Thermal noise of a mechanical microwave-to-optical transducer: which changes matter?

A transducer passes a microwave signal through a mechanical mode to an optical output, and the heat bath of that mode sends noise along the same path. We derive this noise, referred to the microwave input, and ask how it responds when one parameter at a time is changed.

Model and premises

The microwave, mechanical and optical modes have annihilation operators a_e, b and a_o. The microwave mode is resonant with the mechanical mode at angular frequency ω_m and couples to it linearly at the rate G_e. The optical cavity is pumped ω_m below its resonance, giving a linearised coupling G_o with G_o² proportional to the pump power. All rates and signal detunings are taken small against ω_m; for the optical linewidth this is the resolved-sideband condition. Only coupling terms that exchange quanta are kept.

The energy decay rates are γ for the mechanical mode, κ_o for the optical cavity and κ_e = κ_x + κ_i for the microwave cavity, where κ_x belongs to the input line and κ_i to internal loss. The microwave coupling fraction is η_e = κ_x/κ_e, and the optical extraction η_o is the fraction of κ_o that feeds the output. In frames rotating with the modes,

da_e/dt = −(κ_e/2)a_e − iG_e b + √κ_x a_in + √κ_i a_loss,
db/dt = −(γ/2)b − iG_e a_e − iG_o a_o + √γ b_in,
da_o/dt = −(κ_o/2)a_o − iG_o b + √(η_o κ_o) c_in + √((1 − η_o)κ_o) c_loss,   (1)

and the output is c_out = √(η_o κ_o) a_o − c_in. The baths are memoryless and mutually uncorrelated. The mechanical bath b_in, at temperature T, has the occupation

n_th = 1/[exp(ħω_m/k_B T) − 1].

The cavities are cold: a_loss, c_in and c_loss are in vacuum, and a_in carries the signal without thermal noise. We count noise as normally ordered photon flux per hertz of bandwidth, so vacuum inputs contribute nothing.

The input-referred noise

For a time dependence exp(−iΩt), with Ω the signal detuning, define χ_e = 1/(κ_e/2 − iΩ) and χ_o = 1/(κ_o/2 − iΩ). Eliminating both cavities from (1) gives

D b = √γ b_in − iG_e χ_e(√κ_x a_in + √κ_i a_loss) + optical vacuum terms,   (2)

where D = γ/2 − iΩ + G_e²χ_e + G_o²χ_o. The output contains b with the factor −iG_o χ_o √(η_o κ_o). The amplitudes for reaching it from the mechanical bath and from the microwave input are therefore

S_m = −iG_o χ_o √(η_o κ_o γ)/D,
S_e = −iG_e χ_e √(κ_x/γ) S_m.   (3)

Introduce the cooperativities C_e = 4G_e²/(κ_e γ) and C_o = 4G_o²/(κ_o γ). At Ω = 0 we have D = γ(1 + C_e + C_o)/2, and the conversion efficiency η = |S_e|² is

η = 4η_e η_o C_e C_o/(1 + C_e + C_o)².   (4)

The output noise is n_th|S_m|². The input-referred noise N is the number of input quanta that would give the same output, N = n_th|S_m|²/|S_e|². For nonzero G_o and η_o the factor S_m cancels, leaving

N(Ω) = n_th γ(κ_e² + 4Ω²)/(4G_e² κ_x),   (5)

and on resonance

N = n_th/(η_e C_e).   (6)

Neither C_o nor η_o appears. Equation (2) shows why: signal and thermal noise drive the same mechanical amplitude, and whatever follows acts on both alike.

The reference device

Take a model of an aluminium nitride transducer at T = 1 K. Its other parameters are assumed, so the results belong to the model and not to the material: ω_m/2π = 5 GHz, γ/2π = 0.1 MHz, κ_x/2π = 4 MHz, κ_i/2π = 1 MHz, G_e/2π = 1 MHz, κ_o/2π = 500 MHz, G_o/2π = 5 MHz and η_o = 0.5.

These give n_th = 3.69, η_e = 0.800, C_e = 8 and C_o = 2. On resonance the efficiency is 0.212 and the noise is N₀ = 0.576 quanta.

Predictions by reasoning

Each change starts from the reference device, with the other listed parameters fixed.

1. The optical pump power is quadrupled. C_o grows fourfold, but signal and noise are damped and read out together, so N is unchanged. By (4), η grows with C_o up to C_o = 1 + C_e. The new C_o is still below that value, so η rises.

2. The optical extraction is halved at fixed κ_o. Half the signal and half the noise are lost. The efficiency halves and N is unchanged.

3. The temperature is halved. The exponential in n_th is squared, which turns n_th into n_th²/(2n_th + 1). N is multiplied by n_th/(2n_th + 1), so it falls by more than half.

4. The coupling G_e is doubled. The signal drives the mechanical mode with twice the amplitude against the same thermal drive. N falls to one quarter.

5. The mechanical linewidth is halved. Thermal phonons enter at the rate γn_th, while the signal drive in (2) does not contain γ. N halves.

6. The line coupling κ_x is doubled. This raises η_e but broadens the cavity and lowers C_e. With r = κ_x/κ_i and C_i = 4G_e²/(κ_i γ), equation (6) becomes

N = n_th(1 + r)²/(C_i r).   (7)

Its minimum lies at critical coupling, r = 1. The reference device has r = 4.0, so N rises, by the factor (2r + 1)²/[2(r + 1)²].

7. The signal is detuned to Ω = κ_e/2. The microwave cavity filters the signal before it reaches the mechanical mode, but does not filter the thermal drive. Since |χ_e|² halves, N doubles.

8. The internal loss bath of the microwave cavity is warmed to T, while the input line stays cold. This drops one cold-cavity premise. The bath has the frequency ω_m and hence the occupation n_th. In (2), a_loss enters beside a_in with the relative power weight κ_i/κ_x, so on resonance

N = n_th/(η_e C_e) + n_th(1 − η_e)/η_e.   (8)

N rises by the factor 1 + (1 − η_e)C_e.

Calculation

For each change we solve the three equations (1) by matrix inversion and form η and N from the resulting amplitudes. The last column repeats the predictions.

Change | η | N | N/N₀ | predicted N/N₀
Reference | 0.212 | 0.576 | 1 | 1
1. Pump power × 4 | 0.354 | 0.576 | 1 | 1
2. η_o halved | 0.106 | 0.576 | 1 | 1
3. T halved | 0.212 | 0.254 | 0.440 | 0.440
4. G_e doubled | 0.0836 | 0.144 | 0.250 | 1/4
5. γ halved | 0.232 | 0.288 | 0.500 | 1/2
6. κ_x doubled | 0.285 | 0.933 | 1.62 | 1.62
7. Ω = κ_e/2 | 0.00592 | 1.15 | 2 | 2
8. Warm microwave loss | 0.212 | 1.50 | 2.60 | 2.60

A gain in efficiency does not imply a gain in noise. Change 1 raises η and leaves N alone, and change 6 raises both. Change 4 lowers both: C_e already exceeds 1 + C_o, where (4) peaks as a function of C_e, while (6) keeps falling.

A response that changes sign

With the microwave loss bath warm, a larger κ_x also dilutes the noise of that bath. In terms of r, equation (8) reads

N = n_th[(1 + r)²/(C_i r) + 1/r].   (9)

Its derivative is n_th[1 − (1 + C_i)/r²]/C_i, so the minimum moves from r = 1 to r = √(1 + C_i), where

N_min = 2n_th/[√(1 + C_i) − 1].   (10)

The model has C_i = 40, which puts the optimum at r = 6.40, above the reference value. Doubling κ_x now lowers N from 1.50 to 1.39, whereas with cold cavities it raised N from 0.576 to 0.933. The least noise attainable by adjusting κ_x is 1.36 quanta with the warm loss bath, against 4n_th/C_i = 0.369 with cold cavities. At 1 K this model thus adds less than one quantum with its microwave loss bath cold, and no choice of κ_x, C_o or η_o achieves that with the bath warm.

Warming the loss bath moves the minimum of the noise from r = 1 to r = 6.40 and lifts the whole curve above one quantum. The figure shows the resonant N of (7) and (9) as κ_x is varied, at fixed C_i = 40 and T = 1 K. The marked reference coupling, r = 4.0, lies between the two minima, so the cold curve rises there while the warm one falls.

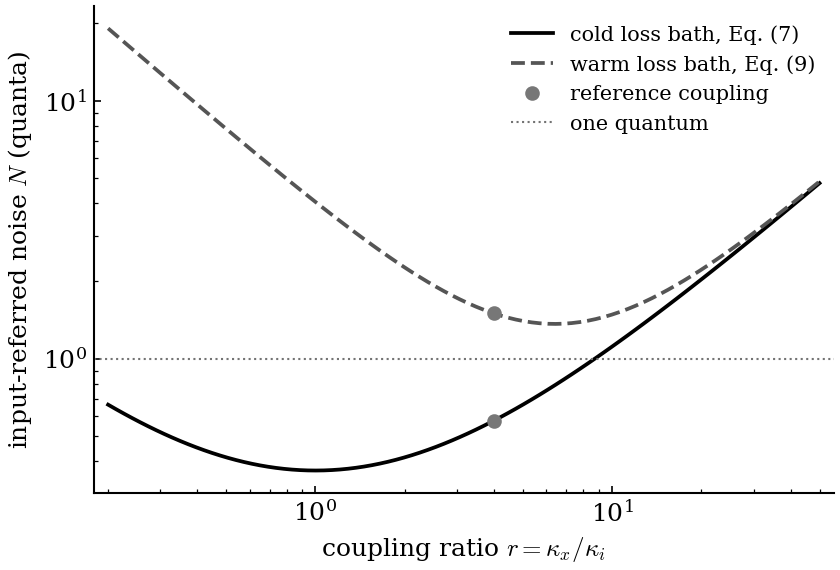

